# Constant-resistance T-coil at an ESD-loaded pad: three nodes, two modes

**Claim to check.** A T-coil with equal halves carries a load $C$ at its centre tap and a termination $R$ at its far end. Its input resistance is $R$ at every frequency when

$$L=\frac{R^2C}{4}\left(1+\frac{1}{4z^2}\right),\qquad k=\frac{4z^2-1}{4z^2+1},\qquad C_B=\frac{C}{16z^2}.$$

Here $L$ is the self-inductance of each half, $k$ the coupling, $C_B$ the bridge capacitance, and $z>0$ the damping ratio of the voltage at the tap. At $z=1/\sqrt2$ the tap has the half-power bandwidth $2\sqrt2/(RC)$, in angular frequency.

I first solve one circuit with fixed fractions for its elements, then free the elements and see whether the general statement comes back.

## The circuit and its conventions

There are three nodes besides ground: pad (1), tap (x) and termination (2). I take the elements as linear and lossless apart from $R$, and the diode capacitance as a constant $C$. Nothing else loads the nodes. Voltages and currents are complex amplitudes with time factor $e^{st}$, and $s=j\omega$ in the steady state.

The currents $I_1$ and $I_2$ enter the network at pad and termination. The winding currents $J_1$ and $J_2$ both run towards the tap. A positive mutual inductance $M=kL$ means that the two halves aid each other for a current passing from pad to termination. With both currents counted towards the tap, the mutual terms therefore carry a minus sign:

$$V_1-V_x=s(LJ_1-MJ_2),\qquad V_2-V_x=s(LJ_2-MJ_1).$$

Current balance at the three nodes gives

$$I_1=J_1+sC_B(V_1-V_2),\quad I_2=J_2+sC_B(V_2-V_1),\quad sCV_x=J_1+J_2.$$

Sums and differences separate these equations. In the sum $I_1+I_2$ the bridge drops out, so $V_x=(I_1+I_2)/(sC)$, and

$$V_1+V_2=Z_e(I_1+I_2),\qquad Z_e=s(L-M)+\frac{2}{sC}.$$

In the difference the tap drops out:

$$V_1-V_2=Z_o(I_1-I_2),\qquad \frac1{Z_o}=\frac1{s(L+M)}+2sC_B.$$

So the network has an even mode, a series resonator that knows the diode, and an odd mode, a parallel resonator that knows the bridge.

## What the termination asks of the two modes

Write $I_\pm=I_1\pm I_2$. The termination imposes $V_2=-RI_2$, which in mode variables reads

$$(Z_e+R)\,I_+=(Z_o+R)\,I_-.$$

Together with $I_++I_-=2I_1$ this fixes both mode currents, and $V_1=(Z_eI_++Z_oI_-)/2$ gives the input impedance

$$Z_{in}=\frac{2Z_eZ_o+R(Z_e+Z_o)}{Z_e+Z_o+2R}.$$

For a line of resistance $R$ the reflection coefficient at the pad is then

$$\Gamma=\frac{Z_{in}-R}{Z_{in}+R}=\frac{Z_eZ_o-R^2}{(Z_e+R)(Z_o+R)}.$$

Matching at all frequencies is thus equivalent to one condition, $Z_eZ_o=R^2$ for all $s$. Each mode may be as reactive as it likes, provided that the other is its inverse.

## The smallest instance

I now measure resistance in units of $R$, capacitance in $C$, inductance in $R^2C$, time in $RC$ and $s$ in $1/(RC)$. As the trial circuit I take

$$L=\tfrac38,\qquad M=\tfrac18,\qquad C_B=\tfrac18,$$

which means $k=1/3$. Then $L-M=1/4$ and $L+M=1/2$, and the modes are

$$Z_e=\frac s4+\frac2s=\frac{s^2+8}{4s},\qquad \frac1{Z_o}=\frac2s+\frac s4=\frac{s^2+8}{4s}.$$

The product $Z_eZ_o$ is 1, whatever $s$ is. The pad is matched at every frequency.

With $Z_o=1/Z_e$ the termination condition becomes $I_-=Z_eI_+$, hence $I_+=2I_1/(1+Z_e)$. Since $V_1=I_1$ in these units and $V_x=I_+/s$,

$$\frac{V_x}{V_1}=\frac{2}{s(1+Z_e)}=\frac{8}{s^2+4s+8}.$$

The poles lie at $s=-2\pm2j$. At $s=j\omega$ the squared magnitude is

$$\left|\frac{V_x}{V_1}\right|^2=\frac{64}{(8-\omega^2)^2+16\omega^2}=\frac{64}{64+\omega^4}.$$

The $\omega^2$ terms cancel, so the response falls monotonically, and it reaches one half at $\omega^4=64$, or $\omega=2\sqrt2$.

The modes show where this number comes from. Both resonate at $s^2=-8$. There the even mode is a short circuit, $Z_e=0$, so $V_2=-V_1$ and $I_+=2I_1$. The tap then carries $|V_x|=2|V_1|/\omega=|V_1|/\sqrt2$. The band edge of the tap is the common resonance of the two modes.

The voltage at the termination follows from $V_2=-I_2=(I_--I_+)/2$:

$$\frac{V_2}{V_1}=\frac{Z_e-1}{Z_e+1}=\frac{s^2-4s+8}{s^2+4s+8}.$$

At $s=j\omega$ numerator and denominator are complex conjugates, so this magnitude is 1 at every frequency. The network delays the signal on its way to the termination without attenuating it. Expanding about $s=0$ gives $1-s+\dots$, a low-frequency delay of one $RC$. The bandwidth $2\sqrt2$ belongs to the tap, and a receiver input connected there is the one limited by it.

## Freeing the elements

Back in ordinary units, the product of the modes is

$$Z_eZ_o=\frac{L+M}{C}\cdot\frac{2+s^2(L-M)C}{1+2s^2C_B(L+M)}.$$

It equals $R^2$ for all $s$ when two things hold. The value at $s=0$ requires $L+M=R^2C/2$. Equal coefficients of $s^2$, after the common factor 2 is taken out of the numerator, require $(L-M)C/2=2C_B(L+M)$, which is $L-M=2R^2C_B$. Therefore

$$L=\frac{R^2C}4+R^2C_B,\qquad M=\frac{R^2C}4-R^2C_B.$$

Three elements, two conditions: one parameter remains free. To name it I use the tap. Matching gives $I_+=2RI_1/(R+Z_e)$ and $V_1=RI_1$, so

$$\frac{V_x}{V_1}=\frac{1}{1+\dfrac{sRC}{2}+s^2R^2CC_B}.$$

I compare the denominator with the standard form $1+2zs/\omega_n+s^2/\omega_n^2$. The linear term gives $\omega_n=4z/(RC)$, and the quadratic term then gives $C_B=C/(16z^2)$. Inserting this into $L$ and $M$ returns the claimed half-inductance and the claimed coupling $k=M/L$. For every $z>0$ the coupling obeys $-1<k<1$, so the pair of windings is passive.

The trial circuit is the member $z=1/\sqrt2$: the formulas give $L=3/8$, $k=1/3$ and $C_B=1/8$ in the scaled units. The small model and the general statement agree element by element.

## Why $2\sqrt2$ is the ceiling

For general $z$ let $x=\omega/\omega_n$. Half power at the tap means $(1-x^2)^2+4z^2x^2=2$. As a quadratic in $x^2$ this has one positive root,

$$x^2=1-2z^2+\sqrt{(1-2z^2)^2+1}.$$

Let $\omega_b$ be the resulting bandwidth, and put $t=2z^2-1$, so that $t>-1$. Since $\omega_n^2=8(1+t)/(RC)^2$,

$$(\omega_bRC)^2=8(1+t)\left(\sqrt{1+t^2}-t\right)=8\,\frac{1+t}{t+\sqrt{1+t^2}}.$$

The denominator is positive, and $\sqrt{1+t^2}\ge1$ makes the fraction at most 1. Equality requires $t=0$, which is $z=1/\sqrt2$. Within the matched family, the member without an $\omega^2$ term is also the one with the widest tap bandwidth.

Three members side by side, with the last column evaluated for the pad treated below:

| $z$ | $L/(R^2C)$ | $k$ | $C_B/C$ | $\omega_bRC$ | $\omega_b/2\pi$ in GHz |
|---|---|---|---|---|---|
| $1/2$ | 1/2 | 0 | 1/4 | 2.54 | 40.5 |
| $1/\sqrt2$ | 3/8 | 1/3 | 1/8 | 2.83 | 45.0 |
| $\sqrt3/2$ | 1/3 | 1/2 | 1/12 | 2.72 | 43.3 |

The first row needs no magnetic coupling at all: two separate inductors and a bridge capacitor match the pad. For $z\to\infty$ the bridge vanishes, $k\to1$, and $\omega_bRC\to2$.

## The 56 Gb/s pad in numbers

The receiver takes 56 Gb/s in two-level signalling, one bit per symbol. The diode capacitance is 200 fF, and line and termination are both 50 Ω. The time unit is $RC=$ 10 ps. For $z=1/\sqrt2$ the elements are

- each half-inductance: 188 pH;
- mutual inductance: 62.5 pH, from $k=1/3$;
- bridge capacitance: 25 fF.

From end to end the coil has the inductance $2(L+M)=R^2C$, here 500 pH, for every $z$.

The gain in bandwidth depends on the circuit that I compare with.

1. **Current-source drive.** A source without internal conductance feeds $R$ and $C$ in parallel. The bandwidth is $1/(RC)$, or 15.9 GHz. The coil raises it to 45.0 GHz, a factor $2\sqrt2$.
2. **Drive from the matched line.** Without the coil the diode sees line and termination in parallel, a resistance $R/2$. The bandwidth is already $2/(RC)$, or 31.8 GHz, and the coil gains a factor $\sqrt2$.

The tap bandwidth with the coil is the same in both cases, because $V_x/V_1$ does not contain the source and $V_1$ is either $RI_1$ or the incident wave. For this receiver the second comparison applies.

At half the bit rate, 28 GHz, the scaled frequency is $\omega RC=$ 1.76. Relative to the incident wave, the tap amplitude is 0.933 with the coil. The bare pad has $V/V_{inc}=2/(2+sRC)$ and gives 0.751. Its reflection coefficient is $-sRC/(2+sRC)$, with magnitude 0.660; with the coil it is zero.

## Turning one winding round

The sign of $k$ deserves its own check. I keep the three element values of the trial circuit and reverse one winding, so that $M=-1/8$. In scaled units

$$Z_e=\frac{s^2+4}{2s},\qquad Z_o=\frac{4s}{s^2+16},$$

and the formula for $\Gamma$ gives

$$\Gamma=\frac{2s(s^2-8)}{(s^2+2s+4)(s^2+4s+16)}.$$

The modes now resonate at different frequencies, and their product depends on $s$. At half the bit rate $|\Gamma|$ is 0.731, which is more than the bare pad reflects.

## One step at the tap

An incident unit step with zero rise time shows what the second-order response means for a bit. With $t$ now the time in units of $RC$, the poles $-2\pm2j$ give

$$y(t)=1-e^{-2t}(\cos2t+\sin2t),$$

while the bare pad on the same line gives $1-e^{-2t}$. The slope $y'=4e^{-2t}\sin2t$ first returns to zero at $t=\pi/2$, where $y=1+e^{-\pi}$. This is an overshoot of 4.32 percent.

The two distances from the final value differ by the factor $|\cos2t+\sin2t|=\sqrt{1+\sin4t}$. The coil is therefore closer to its final value when $\sin4t<0$, for the first time in the window $\pi/4<t<\pi/2$.

One bit lasts 17.9 ps, or 1.79 in units of $RC$. This gives:

| Time after the step | Tap with coil | Bare pad |
|---|---|---|
| half a bit | 0.872 | 0.832 |
| one bit | 1.04 | 0.972 |

Half a bit falls inside the window, and the coil is ahead. A full bit falls after it: the coil has overshot, and its distance from 1 exceeds that of the bare pad. For this pad, the wider band does not bring a smaller residue at every sampling instant. What the coil gives at every frequency is the match.

The comparison of the two step responses at half a bit and at one bit is plotted here against time in units of $RC$, for the coil with $z=1/\sqrt2$ and the bare pad on the same line, with a bit length of 1.79 in these units. The coil starts behind the bare pad and overtakes it shortly before half a bit. At one bit it lies above the final value, by more than the bare pad still lies below it.

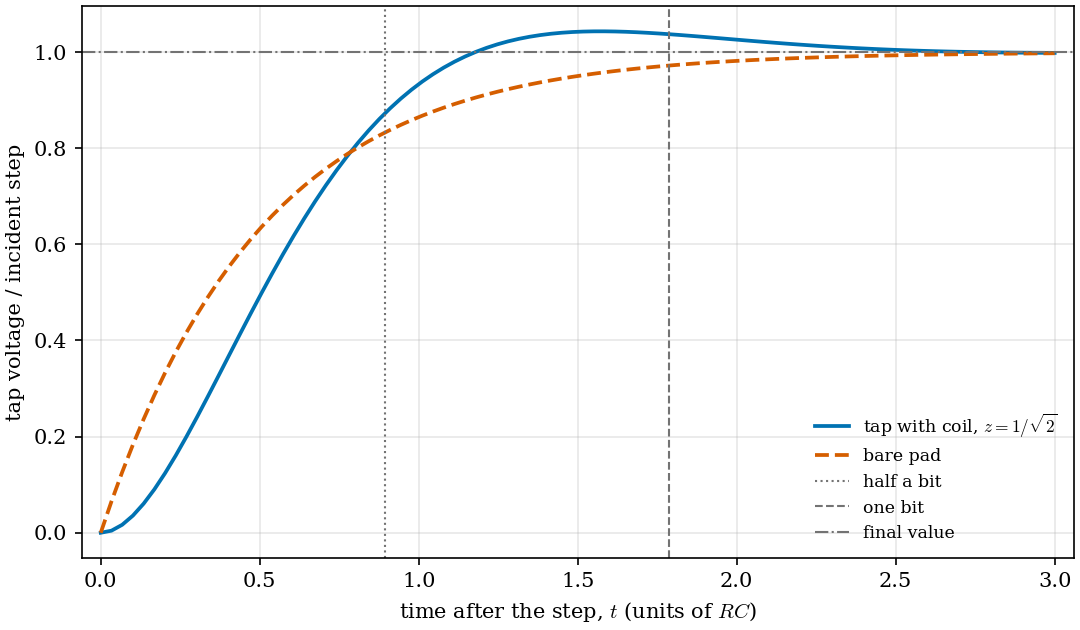

## Comparison with the general statement

| Statement | Three-node model at $z=1/\sqrt2$ | General $z$ |
|---|---|---|
| Condition for the match | $Z_eZ_o=1$, both modes resonant at $2\sqrt2$ | $Z_eZ_o=R^2$, both modes resonant at $4z/(RC)$ |
| Tap amplitude at that resonance | $1/\sqrt2$ | $1/(2z)$ |
| Amplitude at the termination | 1 | 1 |
| Low-frequency delay to the termination | 1 | $RC$ |

The general entries follow from $Z_e=0$ at $\omega_n$, where $|V_x/V_1|=2/(\omega_nRC)$, and from

$$\frac{V_2}{V_1}=\frac{Z_e-R}{Z_e+R}=\frac{1-sRC/2+s^2/\omega_n^2}{1+sRC/2+s^2/\omega_n^2}.$$

The parameter $z$ moves the resonance and shapes the tap voltage. The match itself holds for every $z$, because the bridge makes the odd mode the inverse of the even one.